# Four links per Al, sorted by who receives them

Silicon-29 line areas should give Si/Al without any knowledge of where the Al sits. The reason is a count: in a fully bridged fourfold net without Al-O-Al links, every Al brings exactly four Si-O-Al links. I wanted to see those four links being handed out, so I sorted them by the silicon that receives them.

Here $m$ is the number of links from a silicon to Al, $N_m$ the number of such silicon atoms, and $N_{\rm Al}/N$ the Al share of all tetrahedra. Each curve stops the sum $\sum mN_m/N_{\rm Al}$ at a different $m$. The symbols at 0.25 come from two random placements on one diamond-type model net, both with Si/Al = 3.

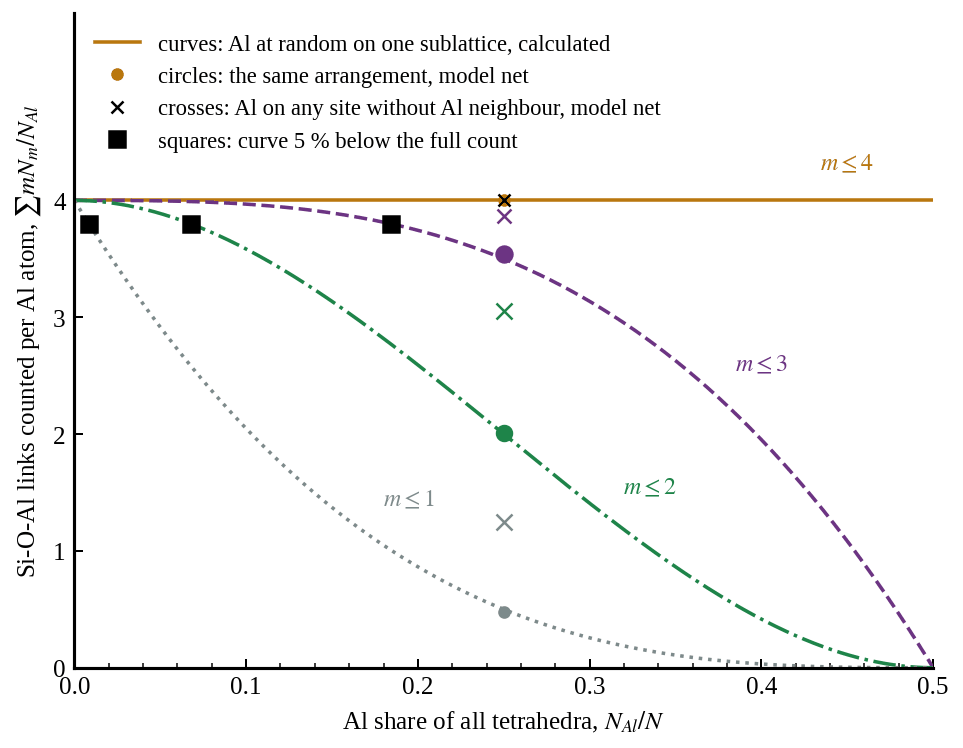

Read the column at 0.25 as a stack. The lowest symbol of a set gives the links held by silicon with one Al partner, the next step up adds those held by silicon with two, and so on. Circles and crosses cut the stack at quite different heights, then meet at the top.

What caught my eye is how the crosses miss the curves. Slide each coloured cross to the left, at constant height, until it touches the curve of its own colour. The three landings lie almost above one another. So one shift in composition nearly turns one arrangement into the other, for all three partial sums at once.

## What is being shifted?

Start on an Al, cross an oxygen to a silicon, and look at that silicon's three other partners. Let $q$ be the chance that any one of them is Al. If the three are independent, the partial sums are

$$4(1-q)^3,\qquad 4(1-q)^2(1+2q),\qquad 4(1-q^3)$$

for $m\le1$, $m\le2$ and $m\le3$. They ask for no further Al, at most one, and not all three.

For the curves, Al is confined to one of the two sublattices, so $q=2N_{\rm Al}/N$. The horizontal axis is therefore a ruler for $q$, with the scale halved. Where the crosses land, double the reading: that is the $q$ of the other arrangement, in which Al may take any site without an Al neighbour.

Can I predict it? Count link ends. The net has 3456 tetrahedra, 864 of them Al, so Al offers $4\times864=3456$ ends.

- **One sublattice:** only the 1728 silicon atoms on the opposite sublattice can receive them. They have 6912 ends, and $q=3456/6912=1/2$.
- **Any permitted site:** all 2592 silicon atoms are available. They have 10368 ends, and if the filling is independent, $q=3456/10368=1/3$.

The crosses should then land at $1/6$ on the axis. Mine all come within about 0.01 of that, and all on the same side. As a check on the heights, $q=1/3$ gives 1.19, 2.96 and 3.85; no cross is off by as much as 0.1. The side on which they land says that a silicon already linked to one Al has slightly fewer others than independent filling would give. With a single placement I can't separate a real correlation from scatter.

So the shift measures crowding. The same supply of links is spread over more silicon atoms in one case than in the other.

## One substitution, seen in the stack

This gives me the picture I wanted for the step "each new Al adds four, wherever it goes".

Put in one Al and follow just one of its four links, to a silicon that already had two Al partners. That silicon now has three. Its two old links leave the green count, and the new one never enters it. In total links, before dividing by the number of Al:

| Sum up to | Change through this silicon |
|---|---:|
| $m=2$ | $-2$ |
| $m=3$ | $3-2=+1$ |
| $m=4$ | $+1$ |

A crowded silicon pushes old links up the stack; an untouched one takes its new link at the bottom. The full sum gains one either way. Four such links make the four units, and the site being filled takes nothing away, because the silicon removed from it had no Al partner.

The cancellation needs the whole stack, though. Suppose the $m=4$ line is lost from the spectrum. The black square on the purple curve marks where that omission costs 5 % of the links. On its slide, the purple cross passes this square; the purple circle stays on the costly side.

In line areas, the lost signal is 1.1 % of the total for the crosses and 3.8 % for the circles. With area proportional to the number of silicon atoms, and the mean $m$ equal to $4/3$, the ratio read from the remaining lines is

$$\frac{4(1-0.011)}{4/3-4(0.011)}=3.07,\qquad
\frac{4(1-0.038)}{4/3-4(0.038)}=3.26.$$

Both nets have a true ratio of 3. Once the top layer is missing, the arrangement is back in the answer.